BUBBLE GROWTH FED BY AN EVAPORATING MICROLAYER

Lecturer: A vapour bubble grows as a hemisphere on a hot wall. As its rim sweeps outward it leaves a thin liquid layer on the wall, and evaporation of this layer supplies the vapour. The claim is

R(t) = (2/C) Ja Pr^(-1/2) √(α t).

Here R is the bubble radius and t the time since R = 0. The liquid has density ρ_l, specific heat c, conductivity k, diffusivity α = k/(ρ_l c) and kinematic viscosity ν, and Pr = ν/α. The vapour has density ρ_v, the latent heat per unit mass is h, and the wall is hotter than saturation by ΔT. The Jakob number is Ja = ρ_l c ΔT/(ρ_v h). The number C sets the layer thickness.

Student: Before I accept any of that, what exactly is being assumed?

Lecturer: Five premises.

(1) The vapour volume is V = 2πR³/3, with R(0) = 0. R is continuous and strictly increasing, and has a continuous derivative R' for t > 0. The volume of the layer itself is left out.

(2) The rim passes the distance r from the centre at a time t_g(r), defined by R(t_g) = r. It leaves there a layer of thickness δ₀(r) = C √(ν t_g(r)), which then stays in place.

(3) The wall side of the layer is at the uniform wall temperature and the vapour side is at saturation temperature, so the difference is ΔT everywhere. The temperature profile across the layer is linear.

(4) All heat crossing the layer evaporates liquid at its surface. The dome of the bubble neither evaporates nor condenses. All properties and ΔT are constant.

(5) Depletion is left out: the thickness at r stays δ₀(r) after the rim has passed.

Student: Then write the balance.

Lecturer: By premise (3) the heat flux at r is kΔT/δ₀(r). A ring of radius r and width dr has area 2πr dr. Premise (4) equates the latent power to the total heat flow:

ρ_v h dV/dt = ∫₀ᴿ [kΔT/δ₀(r)] 2πr dr.

Since dV/dt = 2πR²R', inserting δ₀ and dividing by 2πρ_v h gives

R²R' = Γ ∫₀ᴿ r dr/√(t_g(r)),   Γ = kΔT/(ρ_v h C √ν).   (A)

Student: The layer has zero thickness at the centre. The flux is infinite there. Doesn't that ruin the integral?

Lecturer: Test it on the trial form R = A√t with A > 0. Then t_g = r²/A², so √t_g = r/A and δ₀ = C√ν r/A. The flux grows as 1/r towards the centre, but the ring area shrinks as r. The product is constant, so rings of equal width contribute equally, and

∫₀ᴿ r dr/√t_g = ∫₀ᴿ A dr = AR.

Equation (A) becomes R²R' = ΓAR, or RR' = ΓA. The trial form also gives RR' = (1/2) d(R²)/dt = A²/2. Hence A²/2 = ΓA, and

A = 2Γ.

Student: And where do Ja and Pr come from?

Lecturer: From rewriting Γ. With k = ρ_l c α,

Γ = ρ_l c α ΔT/(ρ_v h C √ν) = (Ja/C) α/√ν.

Because ν = α Pr, the last factor is α/√(α Pr) = √α Pr^(-1/2). So A = 2Γ = (2/C) Ja Pr^(-1/2) √α, which is the claim.

Student: You put the square root in by hand. Perhaps another growth history satisfies the same balance.

Lecturer: Let us exclude it for every history in which u(t) = R(t)/√t stays between two positive constants on an interval 0 < t ≤ T. First substitute r = R(s) in (A). Then t_g = s and dr = R'(s) ds, so

R²R' = Γ ∫₀ᵗ R(s)R'(s) s^(-1/2) ds.

Integrate both sides over time from 0 to t. The left side gives R³/3, since R(0) = 0. On the right is a double integral of a non-negative function, so the order may be exchanged. The value at s then counts for all later times up to t, which is a weight t − s:

R(t)³/3 = Γ ∫₀ᵗ (t − s) s^(-1/2) R(s)R'(s) ds.

Student: There is still a derivative in it, and you know nothing about R' beyond its sign.

Lecturer: So remove it by parts, using RR' = (R²/2)'. The boundary term is (t − s) s^(-1/2) R²/2. It vanishes at s = t through the first factor. It vanishes at s → 0 because R² is at most a constant times s. The derivative of the weight is

d/ds [(t − s) s^(-1/2)] = −(1/2)[t s^(-3/2) + s^(-1/2)].

Therefore

R(t)³/3 = (Γ/4) ∫₀ᵗ R(s)² [t s^(-3/2) + s^(-1/2)] ds.   (B)

The bracket is positive, so a bound on R inside the integral bounds the result. Let b be the least upper bound of u on the interval. Then R(s)² ≤ b²s, and

R(t)³/3 ≤ (Γ b²/4) ∫₀ᵗ [t s^(-1/2) + s^(1/2)] ds = (Γ b²/4)(8/3) t^(3/2).

Multiplying by 3 and dividing by t^(3/2) gives u(t)³ ≤ 2Γ b² for every t in the interval. Taking the least upper bound on the left gives b³ ≤ 2Γ b², so b ≤ 2Γ.

Student: That is half of it.

Lecturer: Let a be the greatest lower bound of u, which is positive by assumption. The same steps with R(s)² ≥ a²s give a³ ≥ 2Γ a², so a ≥ 2Γ. Since a ≤ b, both equal 2Γ, and u(t) = 2Γ throughout. Within the stated class, the square-root law is the unique solution.

Student: Now premise (5). The centre has the thinnest layer and has been evaporating longest. It must dry out. How can you call depletion negligible?

Lecturer: Let us drop premise (5) and solve again. The liquid lost at a fixed r obeys

ρ_l h dδ/dt = −kΔT/δ.

Multiplying by δ and integrating from t_g to t gives

δ² = δ₀² − [2kΔT/(ρ_l h)](t − t_g).

Divide by δ₀² = C²ν t_g. For R = A√t we have t/t_g = R²/r². With x = r/R,

δ²/δ₀² = 1 − ε(1/x² − 1),   ε = 2kΔT/(ρ_l h C²ν).

Student: So it does dry out. The right side is zero at some positive x.

Lecturer: At x_d = √[ε/(1 + ε)]. Inside that radius there is no liquid and no evaporation. The integral in (A) was AR; now it is AR times

J = ∫ dx/√[1 − ε(1/x² − 1)] = ∫ x dx/√[(1 + ε)x² − ε],

taken from x_d to 1. An antiderivative is √[(1 + ε)x² − ε]/(1 + ε). It is zero at x_d and 1/(1 + ε) at x = 1, so J = 1/(1 + ε). The balance A²/2 = ΓA J yields

A = 2Γ/(1 + ε).

Student: So the dry spot is there for any positive ε, yet the growth law keeps its form?

Lecturer: Yes. Thinning raises the flux through the surviving layer, while dryout removes area. The net effect is the factor 1/(1 + ε). "Negligible depletion" therefore means ε ≪ 1, and the original law is the limit ε → 0.

Student: Then I would choose a small ΔT, since ε is proportional to it.

Lecturer: That works against premise (1). In the law without depletion, δ₀ = σr with slope

σ = C√ν/A = C²Pr/(2Ja).

The layer volume is ∫₀ᴿ σr 2πr dr = 2πσR³/3, which is σ times the volume of the hemisphere. Leaving it out requires σ ≪ 1, and σ is proportional to 1/ΔT. Now use cΔT/h = Ja ρ_v/ρ_l to write ε = 2Ja ρ_v/(ρ_l C²Pr). The product is

εσ = ρ_v/ρ_l.

Lowering one raises the other. Both can be small together if ρ_v ≪ ρ_l.

Student: One more objection. A freshly laid layer need not have a linear temperature profile.

Lecturer: Premise (3) imposes it from the moment t_g. We can find how long a layer of fixed thickness δ₀ takes to approach it. With both faces at fixed temperature, the deviation from the linear profile is a sum of modes sin(nπz/δ₀), where z is the height above the wall. The heat equation makes each decay as exp(−n²π²αt/δ₀²). The slowest has n = 1 and falls by a factor e in the time

δ₀²/(π²α) = m t_g,   m = C²Pr/π².

At time t, a ring is older than one such time if t − t_g > m t_g. With t_g/t = x² this means x < 1/√(1 + m). Rings of equal width contribute equally, so in the law without depletion this limit is also the fraction of the vapour supply that comes from rings older than one relaxation time.

Student: Put numbers in. Say a copper lid under a dielectric coolant.

Lecturer: We take a model coolant with round assumed properties, so the results belong to the model and not to a real liquid. The copper lid enters through its uniform surface temperature alone. The assumed parameters are:

ρ_l = 1400 kg/m³
ρ_v = 10 kg/m³
c = 1200 J/(kg K)
k = 0.06 W/(m K)
ν = 3 × 10⁻⁷ m²/s
h = 1.1 × 10⁵ J/kg
C = 0.8

The given conditions are a superheat ΔT = 20 K and a growth time t = 10 ms.

Student: With that C, the prefactor 2/C is 2.5. Next, α = k/(ρ_l c) = 3.57 × 10⁻⁸ m²/s, so Pr = 8.40 and Ja = 30.5.

Lecturer: Then the law gives

R = 2.5 Ja Pr^(-1/2) √(α t) = 0.498 mm.

The rim moves at R/(2t) = 24.9 mm/s, and the layer it is leaving at that instant is C√(νt) = 43.8 µm thick.

Student: And my objections, in numbers?

Lecturer: Depletion has ε = 0.0812. It dries the wall out to x_d = 0.274 of the bubble radius and lowers R to 0.461 mm. The omitted layer volume is σ = 0.0880 of the hemisphere. For the temperature profile, m = 0.545, so a fraction 0.805 of the vapour supply comes from rings older than one relaxation time. The remaining fraction, 0.195, comes from younger rings, where the linear profile rests on premise (3). Under the five premises, the bubble radius after 10 ms is 0.498 mm.

How much of the layer is left under the bubble once depletion is included? The plot shows the layer thickness against r/R for the model coolant at ΔT = 20 K and t = 10 ms, where R is in each case the radius from its own growth law. With depletion the wall is dry out to x_d = 0.274, and beyond that the thickness rises steeply and meets the undepleted line at the rim.

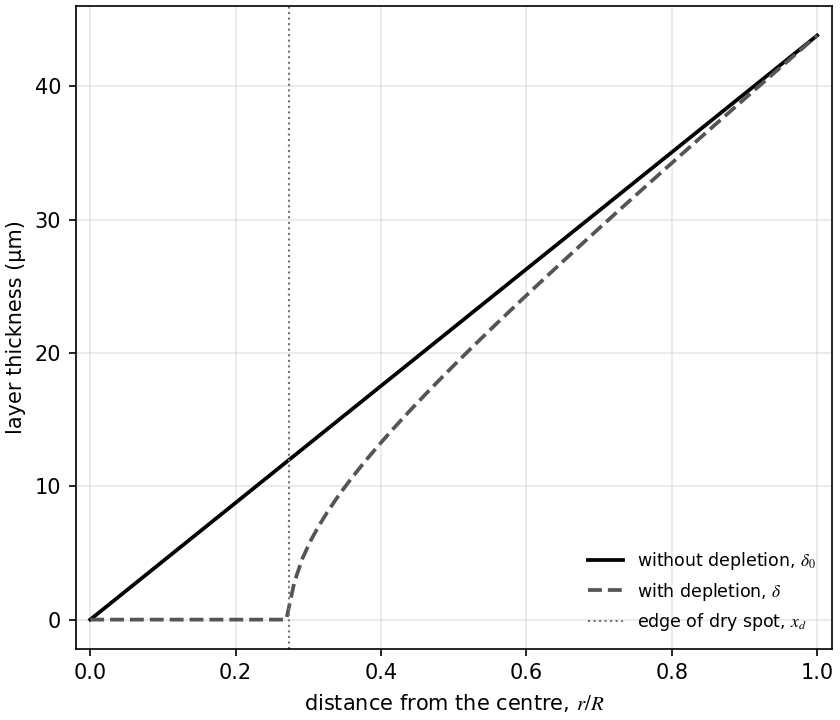

